# Finite-radius correction to the meniscus height

## Premises and conventions

- A vertical crystal of radius $R$ is pulled from a melt. The meniscus is static and axisymmetric, and surface tension $\gamma$ and melt density $\rho_l$ are constant.
- The gas pressure $p_g$ is uniform. The melt surface extends to large $r$, where it becomes flat.
- Height $z$ is measured upward from this flat level. The triple line lies at $r=R$, $z=h$.
- $\varphi$ is the downward inclination of the meniscus to the horizontal, going outward: $dz/dr=-\tan\varphi$. Thus $\varphi\to0$ as $z\to0$.
- $\alpha$ is the angle between the meniscus tangent and the vertical at the triple line, with $0\le\alpha<\pi/2$. Hence $\varphi(h)=\pi/2-\alpha$.
- Between the flat level and the triple line, $0<\varphi<\pi/2$. So $r$ decreases steadily to $R$ as $z$ rises to $h$.
- For a crystal of constant radius, $\alpha$ equals the growth angle, since the side wall is vertical.

Capillary length:
$$a^2=\frac{2\gamma}{\rho_l g}.$$

## Step 1: Laplace-Young equation

Hydrostatics gives the melt pressure just under the surface:
$$p_l=p_g-\rho_l g z .$$

The unit normal pointing from melt to gas has radial component $\sin\varphi$ and vertical component $\cos\varphi$. With $\varphi$ continued as a function of $r$ alone, its divergence is
$$\nabla\cdot\mathbf n=\frac1r\frac{d(r\sin\varphi)}{dr}=\frac{d\sin\varphi}{dr}+\frac{\sin\varphi}{r}.$$

The Laplace-Young law $p_l-p_g=\gamma\,\nabla\cdot\mathbf n$ then reads
$$\frac{d\sin\varphi}{dr}+\frac{\sin\varphi}{r}=-\frac{2z}{a^2}. \tag{1}$$

The first term is the meridional curvature, the second the azimuthal curvature.

## Step 2: first integral

Change the variable from $r$ to $z$:
$$\frac{d\sin\varphi}{dr}=\cos\varphi\,\frac{d\varphi}{dz}\frac{dz}{dr}=-\sin\varphi\,\frac{d\varphi}{dz}=\frac{d\cos\varphi}{dz}.$$

Equation (1) becomes
$$\frac{d\cos\varphi}{dz}+\frac{\sin\varphi}{r}=-\frac{2z}{a^2}.$$

Integrate from the flat level, where $\cos\varphi=1$, to height $z$:
$$\cos\varphi(z)=1-\frac{z^2}{a^2}-\int_0^z\frac{\sin\varphi}{r}\,dz'. \tag{2}$$

At $z=h$, $\cos\varphi=\sin\alpha$. Therefore
$$h^2=a^2(1-\sin\alpha)-a^2 I,\qquad I=\int_0^h\frac{\sin\varphi}{r}\,dz. \tag{3}$$

No approximation has entered beyond the premises. For $R\to\infty$, $I$ vanishes, which leaves the planar height
$$h_0=a\sqrt{1-\sin\alpha}.$$

Since $I>0$ at finite $R$, the azimuthal curvature lowers the meniscus: $h<h_0$.

## Step 3: closing the integral

$I$ contains the unknown profile. Two replacements close it:

1. $1/r\to1/R$, the value at the triple line.
2. $\sin\varphi\to(z/h)\cos\alpha$, the straight line joining the end values $0$ and $\cos\alpha$.

Then
$$I\approx\frac{\cos\alpha}{R\,h}\int_0^h z\,dz=\frac{h\cos\alpha}{2R}. \tag{4}$$

## Step 4: solving for the height

Insert (4) in (3) and define
$$b=\frac{a^2\cos\alpha}{4R}.$$

The result is a quadratic:
$$h^2+2bh-a^2(1-\sin\alpha)=0.$$

The product of its roots is $-a^2(1-\sin\alpha)<0$, so one root is positive:

$$\boxed{\,h=\sqrt{a^2(1-\sin\alpha)+b^2}-b\,} \tag{5}$$

For $b\ll h_0$, expansion of the square root gives
$$h=h_0-b+\frac{b^2}{2h_0}+\dots$$

The leading correction is thus a lowering by $b$, inversely proportional to the crystal radius.

## Step 5: bounds without the closure

In (3), $\sin\varphi<1$ inside the interval and $r>R$. Hence $0<I<h/R$, and
$$h_0^2-\frac{a^2h}{R}<h^2<h_0^2.$$

With $B=a^2/(2R)$, solving the left inequality gives
$$\sqrt{h_0^2+B^2}-B<h<h_0. \tag{6}$$

Result (5) obeys these bounds too: $0<b<B$, and $\sqrt{h_0^2+x^2}-x$ falls as $x$ grows.

## Step 6: error of the closure at large radius

Hold $a$ and $\alpha$ fixed and let $R\to\infty$. The integral in (2) is at most $z/R$, so the profile tends to the planar one, $\cos\varphi_0=1-z^2/a^2$, for which
$$\sin\varphi_0=\frac za\sqrt{2-\frac{z^2}{a^2}}.$$

Equation (2) also gives $\varphi\ge\varphi_0$. At fixed $z>0$,
$$r-R=\int_z^h\cot\varphi\,dz'\le\int_z^{h_0}\cot\varphi_0\,dz',$$
which is bounded independently of $R$. So $R/r\to1$. Since $R\sin\varphi/r$ never exceeds 1, dominated convergence gives $RI\to J$, with
$$J=\int_0^{h_0}\sin\varphi_0\,dz=\frac a3\left[2\sqrt2-(1+\sin\alpha)^{3/2}\right].$$

Expanding (3) to first order in $1/R$:
$$h=h_0-\frac{a^2J}{2Rh_0}+\dots=h_0-Cb+\dots,$$
$$C=\frac{2J}{h_0\cos\alpha}=\frac{2\left[2\sqrt2-(1+\sin\alpha)^{3/2}\right]}{3(1-\sin\alpha)\sqrt{1+\sin\alpha}}. \tag{7}$$

Closure (5) has $C$ replaced by 1. With $u=z/a$,
$$\frac{d^2}{du^2}\left(u\sqrt{2-u^2}\right)=-\frac{2u(3-u^2)}{(2-u^2)^{3/2}}<0\qquad(0<u\le1).$$

The planar $\sin\varphi_0$ is therefore concave and lies above its chord, so $C>1$. At first order in $1/R$, (5) underestimates the lowering by $(C-1)b$. For $\alpha\to\pi/2$, $C\to1$.

## Step 7: check in the small-slope limit

Let $\varphi_c=\pi/2-\alpha\ll1$ and $\ell=a/\sqrt2$. With $\varphi\approx-dz/dr$, (1) linearises to
$$\frac{d^2z}{dr^2}+\frac1r\frac{dz}{dr}=\frac{z}{\ell^2}.$$

The decaying solution is $z\propto K_0(r/\ell)$, a modified Bessel function. Since $K_0'=-K_1$, with $x=R/\ell$,
$$\frac{h}{\ell\varphi_c}=\frac{K_0(x)}{K_1(x)}=1-\frac1{2x}+O(x^{-2}).$$

The expansion follows from the large-argument forms $K_0\propto1-1/(8x)$ and $K_1\propto1+3/(8x)$, which share the same prefactor.

In (5), $1-\sin\alpha\approx\varphi_c^2/2$ and $\cos\alpha\approx\varphi_c$ give $h_0=\ell\varphi_c$ and $b=\ell\varphi_c/(2x)$. So
$$\frac{h}{\ell\varphi_c}=\sqrt{1+\frac1{4x^2}}-\frac1{2x}=1-\frac1{2x}+O(x^{-2}).$$

Sign and coefficient of the first correction agree, consistent with $C\to1$.

## Numerical illustration: 25 mm diameter crystal

Take a model of a germanium crystal of diameter 25 mm, so $R=$ 12.5 mm, with $g=$ 9.81 m/s². The melt parameters are assumed: $\gamma=$ 0.6 N/m, $\rho_l=$ 5500 kg/m³ and growth angle $\alpha=$ 10°. The heights below are the model's, not measured values for germanium.

The plot below shows the height $h$ from (5) against crystal diameter, with the bounds (6), for these fixed values of $\gamma$, $\rho_l$, $g$ and $\alpha$. The height stays between the bounds and rises towards the planar value $h_0$ as the crystal widens, while for thin crystals it falls well below $h_0$.

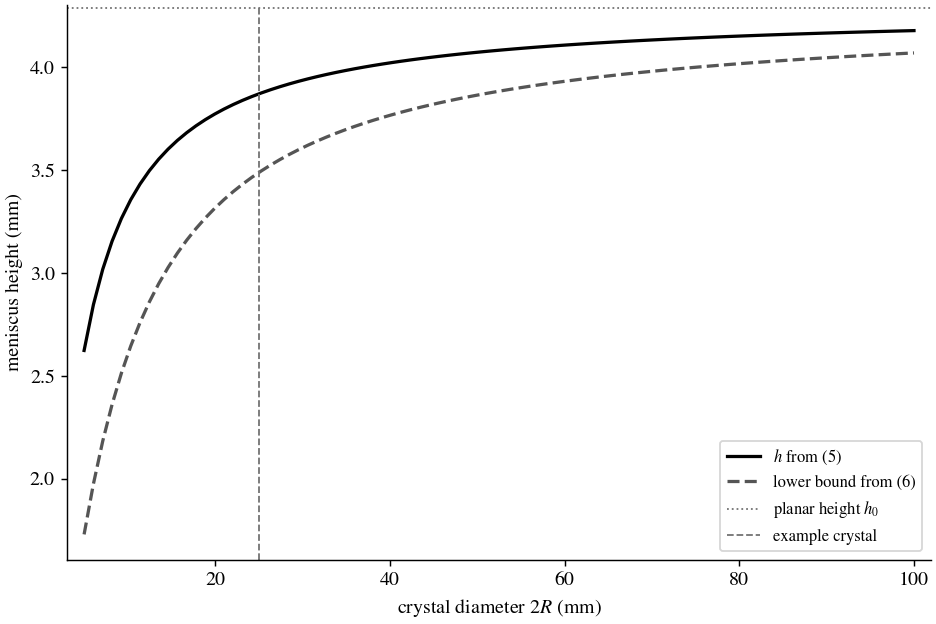

| Quantity | Value (mm) |
|---|---|
| Capillary length $a$ | 4.72 |
| Planar height $h_0$ | 4.29 |
| Correction length $b$ | 0.438 |
| Height $h$ from (5) | 3.87 |
| Lower bound from (6) | 3.49 |

The finite radius lowers the calculated meniscus by 0.416 mm, or 9.70 % of the planar height. Equation (7) gives $C=$ 1.16, so the first-order underestimate of the lowering is $(C-1)b=$ 0.070 mm.